Student: Growing copper steps have a barrier against hopping down. Surely that piles them into bunches?

Lecturer: Test it on a model of vicinal Cu(100). Straight, impermeable steps advance downhill, along +x. Terrace n, of width l, runs from step n at x = 0 to step n+1 at x = l. Let d₊ = D/k₊ describe attachment from the terrace ahead of a step, and d₋ = D/k₋ from the one behind. F is the flux per area, Ω the area per atom. Without desorption, nucleation or step repulsion, the quasi-static adatom density c obeys

D c″ + F = 0, D c′(0) = k₊[c(0) − c₀], −D c′(l) = k₋[c(l) − c₀],

with the same c₀ at every step. The currents into steps n and n+1 are then

J₊(l) = F l (l/2 + d₋)/(l + d₊ + d₋)
J₋(l) = F l (l/2 + d₊)/(l + d₊ + d₋).

Step n moves at Ω[J₊(lₙ) + J₋(lₙ₋₁)], and lₙ changes at the speed of step n+1 minus that of step n. Inserting lₙ = L + ε exp(iqn + st), to first order in ε:

Re s = −ΩF (1 − cos q)(d₋² − d₊²)/(L + d₊ + d₋)².

Student: Negative for d₋ > d₊. So the barrier stabilises?

Lecturer: Yes. It feeds each step from the terrace ahead. A wide terrace speeds up the step behind it, which narrows it.

Now the question. Take L = 2 nm, ΩF = 0.01 layers per second, T = 300 K and pairing, q = π. Assume d₊ = 0 and d₋ = a exp(E/kT), with assumed a = 0.25 nm and E = 0.15 eV. Then d₋ = 82.8 nm, L/d₋ = 0.024, and Re s = −0.0191 s⁻¹. Change one thing at a time: (a) double F; (b) double L; (c) heat to 350 K; (d) move the barrier to the other side of the step. Predict first.

Student: (a) Twice the damping, so a more regular train after each layer.

Lecturer: The first half is right: Re s = −0.0381 s⁻¹. But a layer takes half the time, so the perturbation still shrinks to 0.149 of its amplitude per layer.

Student: (b) Doubling L must matter as much.

Lecturer: With d₊ = 0, the damping is proportional to 1/(1 + L/d₋)². For small L/d₋ its fractional change is about −2Δ(L/d₋). That predicts a drop of 4.8%; the full formula gives 4.6%.

Student: (c) Then heat wins. The barrier sits in an exponential, and d₋ falls to 36.1 nm.

Lecturer: It does, but d₋ stands in numerator and denominator alike. The same rule predicts a drop of 6.2%; the full formula gives 5.8%. D and c₀ change too, but neither appears in Re s once d₊ and d₋ are set.

Student: And (d) merely weakens the damping?

Lecturer: Ask which terrace feeds the step.

Student: The one behind. If it is wide, the step runs ahead and widens it further. Bunching!

Lecturer: At what rate?

Student: Swapping d₊ and d₋ flips the sign and keeps the size: Re s = +0.0191 s⁻¹.

Lecturer: So in this narrow-terrace model, flux sets the pace, width and temperature make small corrections, and the side of the barrier decides between order and bunching.

Only the curve with the barrier on the other side lies above zero, where pairing grows; the other three lie below, where it decays. They show Re s at q = π against L, with ΩF = 0.01 layers per second and T = 300 K except where one of these is changed, and with a, E and the zero attachment length on the barrier-free side held fixed. Near the marked width the curves are almost flat and heating hardly matters, but on much wider terraces all four rates fade towards zero.

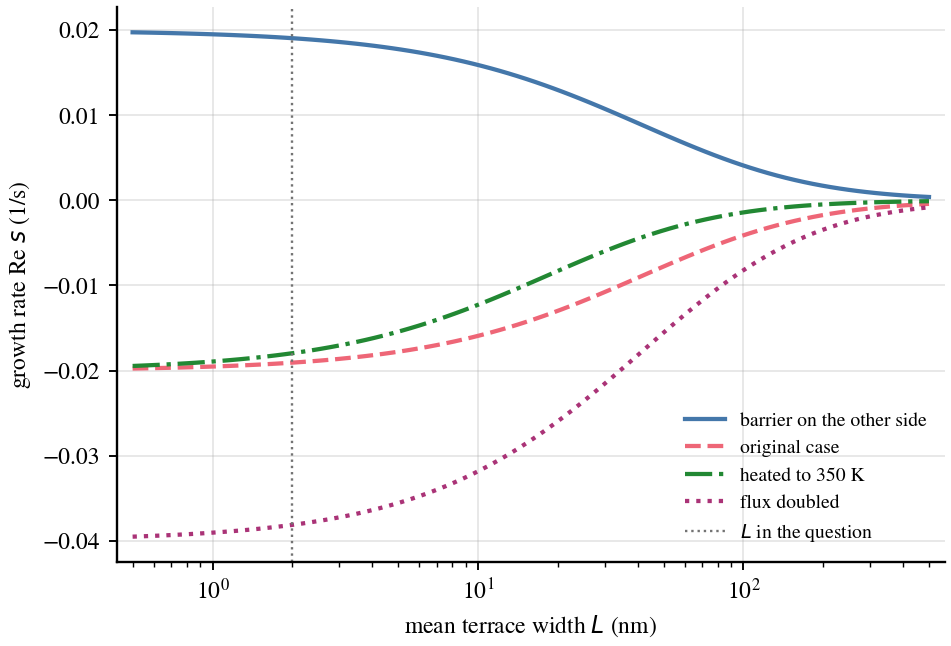

